# Prediagonalisation by a commuting operator: the six valley states of a donor in silicon

## Question

Let $H=H_0+\lambda V$ with $H_0$ and $V$ Hermitian on a finite-dimensional Hilbert space and $\lambda$ real. Let $D$ be the eigenspace of $H_0$ with eigenvalue $E_0$ and dimension $g$.

1. A Hermitian operator $A$ commutes with $H_0$ and $V$. Show that the first-order secular determinant in $D$ factorises into blocks of equal eigenvalue of $A$.
2. A finite group of unitary operators commutes with $H_0$ and $V$. Find the size and the number of the blocks.
3. Apply both results to the six valley states of a substitutional P donor in silicon.
4. Evaluate the levels for a model donor.

## Solution to part 1

**The secular equation.** By Rellich's theorem the eigenvalues and orthonormal eigenvectors of $H_0+\lambda V$ can be chosen analytic in $\lambda$. For a branch that starts at $E_0$ write
$$E=E_0+\lambda\varepsilon+\dots,\qquad |\psi\rangle=|\phi\rangle+\lambda|\chi\rangle+\dots,\qquad |\phi\rangle\in D .$$
The terms of order $\lambda$ in $H|\psi\rangle=E|\psi\rangle$ are
$$(H_0-E_0)|\chi\rangle+(V-\varepsilon)|\phi\rangle=0 .$$
Take the product with a basis vector $\langle i|$ of $D$. The first term vanishes because $\langle i|H_0=E_0\langle i|$. With $|\phi\rangle=\sum_j c_j|j\rangle$ and $V_{ij}=\langle i|V|j\rangle$ this leaves
$$\sum_j V_{ij}c_j=\varepsilon c_i .$$
Let $W$ be the $g\times g$ matrix of the $V_{ij}$. The $g$ branches that start at $E_0$ have orthonormal limits $|\phi\rangle$, which span $D$. Their coefficients $\varepsilon$ are therefore all the roots, with multiplicity, of
$$\det(W-\varepsilon 1)=0 .$$

**A basis of eigenstates of $A$.** For $|\phi\rangle\in D$,
$$H_0A|\phi\rangle=AH_0|\phi\rangle=E_0A|\phi\rangle ,$$
so $A$ maps $D$ into itself. Its restriction to $D$ is Hermitian, and $D$ has an orthonormal basis with $A|i\rangle=a_i|i\rangle$ and $a_i$ real.

**The selection rule.** Since $\langle i|A=a_i\langle i|$,
$$0=\langle i|AV-VA|j\rangle=(a_i-a_j)V_{ij}.$$
Hence $V_{ij}=0$ whenever $a_i\neq a_j$.

**Factorisation.** Order the basis so that equal $a_i$ stand together. Then $W$ is block diagonal, with one block $W_a$ for each distinct eigenvalue $a$ of $A$ in $D$, and
$$\boxed{\det(W-\varepsilon 1)=\prod_a\det(W_a-\varepsilon 1)}$$

**Good states.** A good state is the limit for $\lambda\to0$ of an eigenstate of $H$. Suppose that $a_i$ occurs once in $D$. The eigenspace of $A$ with eigenvalue $a_i$ in the full Hilbert space is invariant under $H_0$ and $V$. Within it, the level $E_0$ of $H_0$ is nondegenerate and belongs to $|i\rangle$. Rellich's theorem, applied within this eigenspace, gives an eigenstate of $H$ that tends to $|i\rangle$ up to a phase. So $|i\rangle$ is a good state, with $\varepsilon_i=V_{ii}$. If $a$ occurs several times in $D$, its block $W_a$ remains to be diagonalised.

## Solution to part 2

Let the group have $n$ elements $R$, represented by unitary operators $U(R)$ that commute with $H_0$ and $V$. As in part 1, each $U(R)$ maps $D$ into itself. By complete reducibility $D$ has an orthonormal basis $|\alpha r\mu\rangle$, where

- $\alpha$ labels the irreducible representation, of dimension $d_\alpha$,
- $r=1,\dots,m_\alpha$ numbers its copies in $D$, so that $m_\alpha$ is its multiplicity,
- $\mu=1,\dots,d_\alpha$ numbers the partners.

The same unitary matrices $\Gamma^\alpha(R)$ are used for every copy:
$$U(R)|\alpha r\mu\rangle=\sum_{\mu'}\Gamma^\alpha_{\mu'\mu}(R)|\alpha r\mu'\rangle .$$

Because $V=U(R)^\dagger VU(R)$,
$$\langle\beta s\nu|V|\alpha r\mu\rangle=\sum_{\nu'\mu'}\Gamma^\beta_{\nu'\nu}(R)^*\,\Gamma^\alpha_{\mu'\mu}(R)\,\langle\beta s\nu'|V|\alpha r\mu'\rangle .$$
The left side does not depend on $R$. Average over the group and use the orthogonality theorem for inequivalent irreducible unitary representations,
$$\frac1n\sum_R\Gamma^\beta_{\nu'\nu}(R)^*\,\Gamma^\alpha_{\mu'\mu}(R)=\frac{1}{d_\alpha}\delta_{\alpha\beta}\delta_{\nu'\mu'}\delta_{\nu\mu}.$$
The result is
$$\langle\beta s\nu|V|\alpha r\mu\rangle=\delta_{\alpha\beta}\delta_{\nu\mu}\,v^\alpha_{sr},\qquad v^\alpha_{sr}=\frac1{d_\alpha}\sum_\kappa\langle\alpha s\kappa|V|\alpha r\kappa\rangle .$$
$V$ connects neither different representations nor different partners, and the matrix $v^\alpha$ is the same for every partner. Therefore
$$\boxed{\det(W-\varepsilon1)=\prod_\alpha\left[\det(v^\alpha-\varepsilon1)\right]^{d_\alpha}}$$
Each block has size $m_\alpha\times m_\alpha$ and occurs $d_\alpha$ times. If $m_\alpha=1$, symmetry alone fixes the good states, and $v^\alpha$ is their first-order energy.

## Solution to part 3

**Premises.** The model space is spanned by six orthonormal states $|n\rangle$, one for each valley direction $n=\pm x,\pm y,\pm z$. All have the energy $E_0$, so $H_0=E_0 1$ on this space. The site symmetry is $T_d$, and the phases are chosen so that $U(R)|n\rangle=|Rn\rangle$. The elements of $T_d$ are the 24 permutations of the coordinates combined with an even number of sign changes. $V$ is the valley-orbit coupling, which is invariant under $T_d$, and $\lambda=1$.

**Reduction.** The character of this representation is the number of directions that $R$ leaves fixed. A rotation $C_3$ fixes none, $C_2$ fixes the two along its axis, $S_4$ fixes none, and a reflection $\sigma_d$ fixes the two along the coordinate axis in its plane.

| | $1$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |
| valleys | 6 | 0 | 2 | 0 | 2 |

The multiplicity is the sum over classes of (class size) × (irreducible character) × (valley character), divided by 24:
$$m_{A_1}=\frac{6+6+12}{24}=1,\quad m_{A_2}=\frac{6+6-12}{24}=0,\quad m_E=\frac{12+12}{24}=1,$$
$$m_{T_1}=\frac{18-6-12}{24}=0,\quad m_{T_2}=\frac{18-6+12}{24}=1 .$$
The six valley states reduce to $A_1+E+T_2$, each occurring once. By part 2 every block is $1\times1$.

**Form of $V$.** Invariance gives $\langle Rn|V|Rn'\rangle=\langle n|V|n'\rangle$. $T_d$ carries any direction into any other, so all diagonal elements equal one number $v_0$, and all elements between opposite valleys equal one number $v_1$. There are $6\times4=24$ ordered pairs of perpendicular directions. The identity is the one element of $T_d$ that fixes both members of such a pair, since reversing the third axis alone is an odd number of sign changes. The 24 elements thus carry one pair into all 24, and all these matrix elements equal one number $v_2$. Each set of pairs contains the reversed pairs, so Hermiticity makes $v_0,v_1,v_2$ real. For a state $\sum_n c_n|n\rangle$ this means
$$(Vc)_n=v_0c_n+v_1c_{-n}+v_2(Qc)_n,\qquad (Qc)_n=S-c_n-c_{-n},\qquad S=\sum_{n'}c_{n'} .$$

**The commuting operator.** Take $A$ as the sum of the six reflections $U(\sigma_d)$. Each is unitary and its own inverse, hence Hermitian, and each commutes with $H_0$ and $V$. Two of the reflections fix a given direction, and the other four carry it into the four perpendicular ones. Therefore
$$A=2+Q .$$

Three kinds of vectors span the space:

- All $c_n$ equal: $S=6c_n$, so $Q=4$ and $a=6$. This is one state.
- $c_{-n}=c_n$ and $S=0$: $Q=-2$ and $a=0$. These are two states, for example $\tfrac12(1,1,-1,-1,0,0)$ and $\tfrac1{\sqrt{12}}(-1,-1,-1,-1,2,2)$ in the order $x,-x,y,-y,z,-z$.
- $c_{-n}=-c_n$: $S=0$, so $Q=0$ and $a=2$. These are three states, for example $(|x\rangle-|{-x}\rangle)/\sqrt2$ and its counterparts for $y$ and $z$.

Conjugation by an element of $T_d$ permutes the six reflections, so $A$ commutes with every $U(R)$ and its eigenspaces are invariant under the group. Their dimensions are 1, 2 and 3. The three-dimensional $T_2$ fits into the last alone. That leaves $E$ for the second and $A_1$ for the first.

**Energies.** Insert the three kinds of vectors into $V$:
$$\varepsilon_{A_1}=v_0+v_1+4v_2,\qquad \varepsilon_E=v_0+v_1-2v_2,\qquad \varepsilon_{T_2}=v_0-v_1,$$
$$\boxed{\det(W-\varepsilon1)=(\varepsilon_{A_1}-\varepsilon)(\varepsilon_E-\varepsilon)^2(\varepsilon_{T_2}-\varepsilon)^3}$$
The operator $A$ alone guarantees blocks of sizes 1, 2 and 3. The full group shows that each of them is a multiple of the unit matrix. Since $H_0=E_01$, the sums $E_0+\varepsilon$ are the eigenvalues of $H$ in the model space without further correction.

## Solution to part 4

Energies are counted from the conduction-band minimum. For $E_0$ the model uses a hydrogenic ground state with an isotropic mass $m^*$, assumed to be 0.3 $m_e$, and the dielectric constant $\epsilon=$ 11.7 of silicon (compiled value, 300 K, Ioffe Institute):
$$E_0=-\frac{m^*}{m_e}\frac{\mathrm{Ry}}{\epsilon^2},\qquad \mathrm{Ry}=\frac{m_ee^4}{2(4\pi\epsilon_0)^2\hbar^2}.$$
This gives $E_0=$ −29.8 meV. The couplings are assumed as $v_0=$ −3 meV, $v_1=$ −1.5 meV and $v_2=$ −2 meV.

| Level | Degeneracy | $a$ | $\varepsilon$ (meV) | $E_0+\varepsilon$ (meV) |
|---|---|---|---|---|
| $A_1$ | 1 | 6 | −12.5 | −42.3 |
| $T_2$ | 3 | 2 | −1.50 | −31.3 |
| $E$ | 2 | 0 | −0.500 | −30.3 |

The model's ground state is the singlet $A_1$. The triplet $T_2$ lies $-2v_1-4v_2=$ 11 meV above it, and the doublet $E$ lies a further $2v_1-2v_2=$ 1 meV higher. The weighted sum $\varepsilon_{A_1}+2\varepsilon_E+3\varepsilon_{T_2}=6v_0$ equals the trace of $W$, which confirms the degeneracies.

$v_2$ is varied in the plot of the three levels $E_0+\varepsilon$, with $E_0=$ −29.8 meV, $v_0=$ −3 meV and $v_1=$ −1.5 meV held fixed. The $E$ and $T_2$ levels cross at $v_2=v_1$, since $V$ does not connect different representations. The singlet $A_1$ is lowest for all negative $v_2$ shown and meets the doublet $E$ at $v_2=0$.

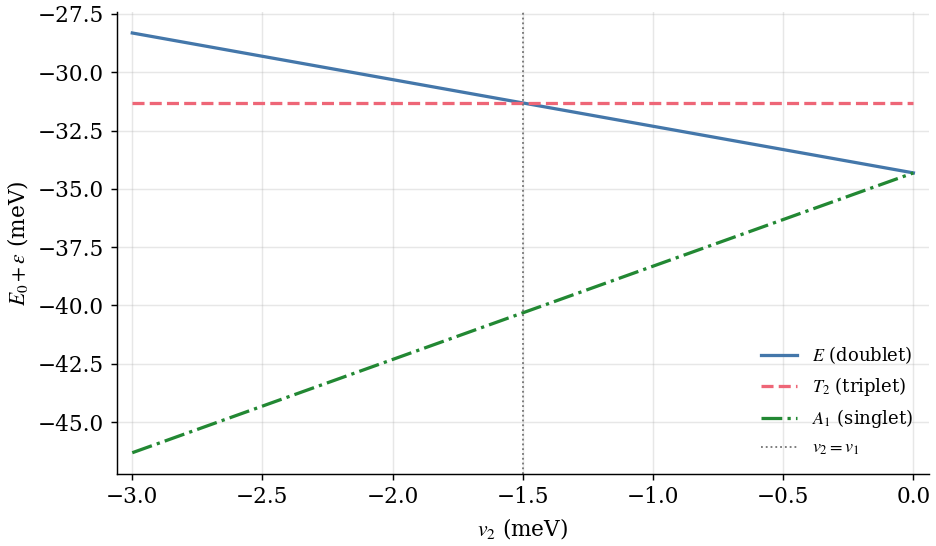

